Pull and moment on a bump joint: the stress intensity at its rim

Lecturer: A bump joins two bodies over a disc of radius a. Outside the disc the faces are free, so the outside acts as a crack and the rim of the disc is the crack front. The claim to derive is that a pull P and a moment M give the peak rim value

K_I,max = P/(2√π a^(3/2)) + 3M/(2√π a^(5/2)).

Student: Before you derive anything, tell me what has been assumed. A bump has a height, and I see none in the formula.

Lecturer: The height is left out by the model. These are the premises.

(a) The bodies are the half-spaces z > 0 and z < 0. Both are linear elastic and isotropic, with the same Young's modulus E and Poisson's ratio ν, and strains and rotations are small. I write E' = E/(1 − ν²).

(b) They are perfectly bonded over the disc r ≤ a of the plane z = 0. This disc is the ligament.

(c) For r > a the faces carry no traction and do not touch.

(d) The upper body is loaded far away by a force P along +z through the centre of the disc and by a moment M about the y axis. The lower body carries the opposite loads.

(e) The strain energy near the joint is finite.

Tension is positive. With σ(x, y) for the normal stress σ_zz on the ligament, equilibrium of the upper body reads

P = ∫ σ dA, M = ∫ xσ dA, 0 = ∫ yσ dA. (1)

The direction of x is chosen so that M ≥ 0, which puts the extra tension on the side x > 0. Finally, with s = a − r the distance from the rim into the ligament, the stress intensity is defined by

K_I = lim √(2πs) σ as s → 0. (2)

STEP 1: FROM TWO BODIES TO ONE

Student: You have listed the normal stress alone. Why should the ligament carry no shear?

Lecturer: Reflect everything in the plane z = 0. The bodies are identical, so the geometry is unchanged. The reflection turns the upward force on the upper body into a downward force on the lower one, which is the load already there. The moments also change places. The stress field for given loads is unique, so it equals its own mirror image.

The reflection changes the sign of σ_xz and σ_yz. On the plane each of them therefore equals its own negative, and both vanish. The displacement u_z changes sign too. Once the common rigid motion of the two bodies is removed, continuity across the bond gives u_z = 0 on the ligament.

Student: So the upper body sees a normal traction on the disc and nothing else on its face.

Lecturer: Yes, and Boussinesq's solution gives the displacement of the face of a half-space under normal traction. The ligament pulls the upper face downward, towards the lower body. Far from the joint the upper body moves rigidly, by a lift h and a tilt with slopes φ and χ. Adding the two parts gives

u_z(x, y) = h + φx + χy − V(x, y)/(πE'), (3)

V(x, y) = ∫ σ(x', y')/R dA', (4)

where R is the distance between (x, y) and (x', y'), and the integral covers the disc. Setting u_z = 0 on the ligament gives the condition

V(x, y) = πE'(h + φx + χy) for r ≤ a. (5)

The task is now to find a stress whose integral V is linear in x and y over the disc.

STEP 2: THE STRESS ON THE LIGAMENT

Student: I would take the beam formula: a uniform stress from P plus a stress proportional to x from M. It satisfies (1).

Lecturer: Equation (1) is three numbers, while (5) must hold at every point of the disc. Try this stress instead:

σ = (A + Cx)/√(a² − r²), (6)

with constants A and C.

Student: That is a guess.

Lecturer: It is a trial, and two things turn it into a derivation: it must satisfy (5), and no other stress may do so. Take the first.

Fix a point (x, y) inside the disc and use polar coordinates around it. The area element is R dR dψ, so its factor R cancels the 1/R in (4). The directions ψ and ψ + π lie on one straight line. Joining them gives a signed distance q along a full chord of the disc, with ψ running from 0 to π:

V = ∫₀^π dψ ∫_chord σ dq, x' = x + q cos ψ, y' = y + q sin ψ.

Now set b = x cos ψ + y sin ψ and t = q + b. Then

a² − x'² − y'² = a² − r² − 2bq − q² = D² − t², D² = a² − r² + b².

The chord ends where this vanishes, at t = −D and t = D. The numerator needs

x' = x − b cos ψ + t cos ψ.

Two integrals along the chord follow:

∫ dt/√(D² − t²) = π, ∫ t dt/√(D² − t²) = 0, both from −D to D.

The first is an arcsine, and the second vanishes because its integrand is odd. Therefore

∫_chord σ dq = π[A + C(x − b cos ψ)].

Student: The chord length has dropped out.

Lecturer: That is what the square root in (6) achieves. One integral over ψ remains. From 0 to π, cos² ψ integrates to π/2 and sin ψ cos ψ to 0, so b cos ψ integrates to πx/2. The result is

V = π²A + (π²/2)Cx. (7)

This is linear in x, so (5) holds. Comparing coefficients gives

h = πA/E', φ = πC/(2E'), χ = 0. (8)

STEP 3: NO OTHER STRESS WILL DO

Student: My beam stress may satisfy (5) as well, with another h and φ.

Lecturer: Suppose two stresses of finite energy satisfy (5) and carry the same P and M. Call their difference g. Its integral V_g is again linear on the disc, say α + βx + γy. By (1), g has no resultant force and no resultant moment, so

∫ g V_g dA = α∫g dA + β∫xg dA + γ∫yg dA = 0.

The same quantity can be written with Fourier transforms. In two dimensions the transform of 1/R is 2π/k, with k the magnitude of the wave vector. Parseval's theorem gives

∫ g V_g dA = (1/(4π²)) ∫ |ĝ(k)|² (2π/k) d²k.

The integrand on the right is nowhere negative. The integral can vanish only if ĝ = 0, and then g = 0. Hence (6) is the one solution for given P and M. Your beam stress differs from it, so it violates (5): it would leave the two bonded faces with a mismatch in displacement.

Student: And (6) itself has finite energy, although it is infinite at the rim?

Lecturer: The quantity ∫ σV dA is finite, since V is bounded on the disc and 1/√(a² − r²) has a finite integral over it.

STEP 4: FIXING A AND C

Lecturer: Put (6) into (1). The term with x carries no net force, because it is odd in x. With r = a sin w,

P = 2πA ∫₀^a r dr/√(a² − r²) = 2πaA.

The term with A carries no moment. In the other one x² = r² cos² θ, where θ is the polar angle from the x axis, and the integral of cos² θ over the full circle is π:

M = πC ∫₀^a r³ dr/√(a² − r²) = πC a³ ∫₀^(π/2) sin³ w dw = (2π/3) a³ C.

So A = P/(2πa) and C = 3M/(2πa³). The ligament stress is

σ = [P/(2πa) + 3Mx/(2πa³)]/√(a² − r²). (9)

The third condition in (1) holds because σ is even in y.

STEP 5: THE RIM

Student: Now the limit. I put r = a − s, so a² − r² = s(2a − s).

Lecturer: And x = (a − s) cos θ. The distance s cancels under the root:

√(2πs)/√(s(2a − s)) = √(2π/(2a − s)) → √(π/a).

Definition (2) then gives

K_I(θ) = √(π/a) [P/(2πa) + 3M cos θ/(2πa²)],

and after simplifying the powers of π and a,

K_I(θ) = P/(2√π a^(3/2)) + 3M cos θ/(2√π a^(5/2)). (10)

Since M ≥ 0, the largest value is at θ = 0:

K_I,max = P/(2√π a^(3/2)) + 3M/(2√π a^(5/2)). (11)

This is the claim.

STEP 6: A TEST BY ENERGY

Student: A slip by a factor of two in the moment term would not look wrong to me. Can you test it without the limit at the rim?

Lecturer: Use the stiffness of the joint. By symmetry the two bodies separate by twice h and tilt relative to each other by twice φ. From (8) and the values of A and C,

h = P/(2E'a), φ = 3M/(4E'a³).

The part of the stored energy that depends on a is half of each load times its relative displacement:

U = Ph + Mφ = (1/E')[P²/(2a) + 3M²/(4a³)].

Let the radius shrink by da at fixed loads. The loads do twice the work that is stored, so the energy released equals the increase of U:

−dU/da = (1/E')[P²/(2a²) + 9M²/(4a⁴)]. (12)

Irwin's relation for an opening crack in plane strain gives the energy released per unit of new crack area as K_I²/E'. The new area is a ring with elements a dθ da. Inserting (10),

∫₀^(2π) (K_I²/E') a dθ = (1/(4πE'a²)) ∫₀^(2π) (P + 3M cos θ/a)² dθ.

The cross term integrates to zero. The squares give 2πP² and 9πM²/a², so the right side becomes

(1/E')[P²/(2a²) + 9M²/(4a⁴)],

which agrees with (12). A slip by a factor of two in either term of (10) would change the square of that term by a factor of four and break the agreement, because P and M can be varied independently.

STEP 7: THE OTHER SIDE OF THE RIM

Student: At θ = π the moment term is negative. If M is large, you get a negative K_I. What is a negative opening?

Lecturer: It means overlap. Near the front, at a small distance d outside the rim, the crack-tip field gives a face separation of (8K_I/E')√(d/(2π)). A negative K_I would make the faces pass through each other, against premise (c). The smallest value on the rim is the one at θ = π, so the faces open all round the rim when

M < Pa/3. (13)

There is a simple reading of this. A pull P with its line of action shifted sideways by e, without any further moment, has M = Pe about the centre. Condition (13) then becomes e < a/3, and (11) becomes

K_I,max = [P/(2√π a^(3/2))] (1 + 3e/a). (14)

Student: I still object. You tilt one infinite face against another. Far out on the side x < 0 they must meet, however small the moment.

Lecturer: For faces that start in contact, that is right. By (3) and symmetry, the separation caused by the load is twice h + φx − V/(πE'). Far from the disc V tends to zero, so for M > 0 the separation becomes negative at sufficiently large negative x. Premise (c) therefore requires an initial clearance. It starts from zero at the rim and grows outward enough to keep the faces apart, while its slope is small enough for the boundary conditions to be placed on z = 0. Condition (13) covers the immediate neighbourhood of the rim, and the clearance covers the rest.

Student: Then the modulus matters for the clearance, but not for K_I.

Lecturer: Yes. The separation contains E' through h and φ, while (10) contains loads and radius alone. That follows from the two bodies being identical and from the loads, rather than the displacements, being prescribed.

STEP 8: A MICROBUMP IN A MEMORY STACK

Student: Give me numbers for a bump of radius 5 µm.

Lecturer: I treat the joint as the model ligament, with an assumed mean tensile stress of 25 MPa over the disc and an assumed sideways shift of the pull of e = 1 µm. The pull is the mean stress times the area πa²:

P = 0.00196 N.

The moment about the centre is

M = Pe = 1.96 × 10⁻⁹ N m.

Student: First the condition. A third of the radius is 1.67 µm, and the shift is smaller than that, so the rim is open all round.

Lecturer: Then (11) applies. Its two terms are

pull: P/(2√π a^(3/2)) = 0.0495 MPa √m,

moment: 3M/(2√π a^(5/2)) = 0.0297 MPa √m.

Their sum is the peak value, on the side towards which the pull is shifted:

K_I,max = 0.0793 MPa √m.

On the opposite side their difference remains:

K_I,min = 0.0198 MPa √m.

Student: So a shift of 1 µm multiplies the rim value of the centred pull by 1.60.

Lecturer: That is the factor 1 + 3e/a of (14). These values belong to the model with its assumed load. At fixed e/a and fixed mean stress, P grows as a², so by (14) the peak value grows as √a.

The angle θ runs along half the rim, from θ = 0 to θ = π, in the plot of K_I(θ) from (10) for three shifts e, with the radius held at 5 µm and the mean stress at 25 MPa. The curves cross at θ = π/2, where the moment term vanishes, and a larger shift raises the peak at θ = 0 as much as it lowers the value at θ = π. For the largest shift, which exceeds a/3, K_I turns negative near θ = π, which is the overlap that (13) excludes.

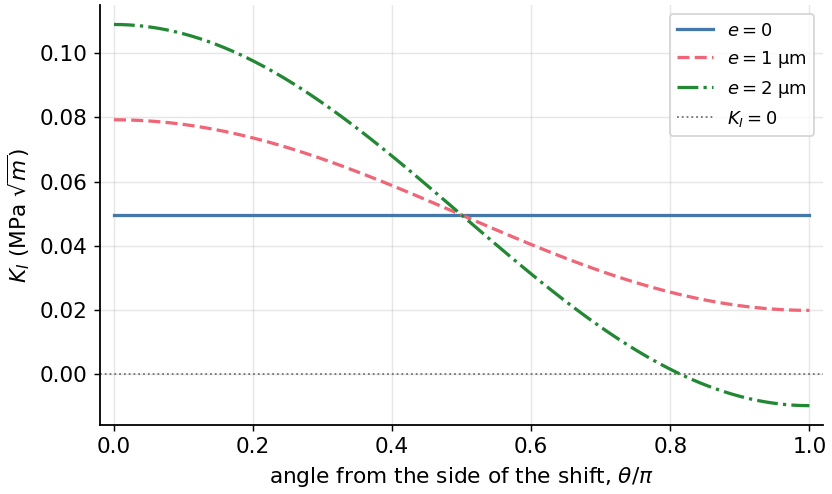

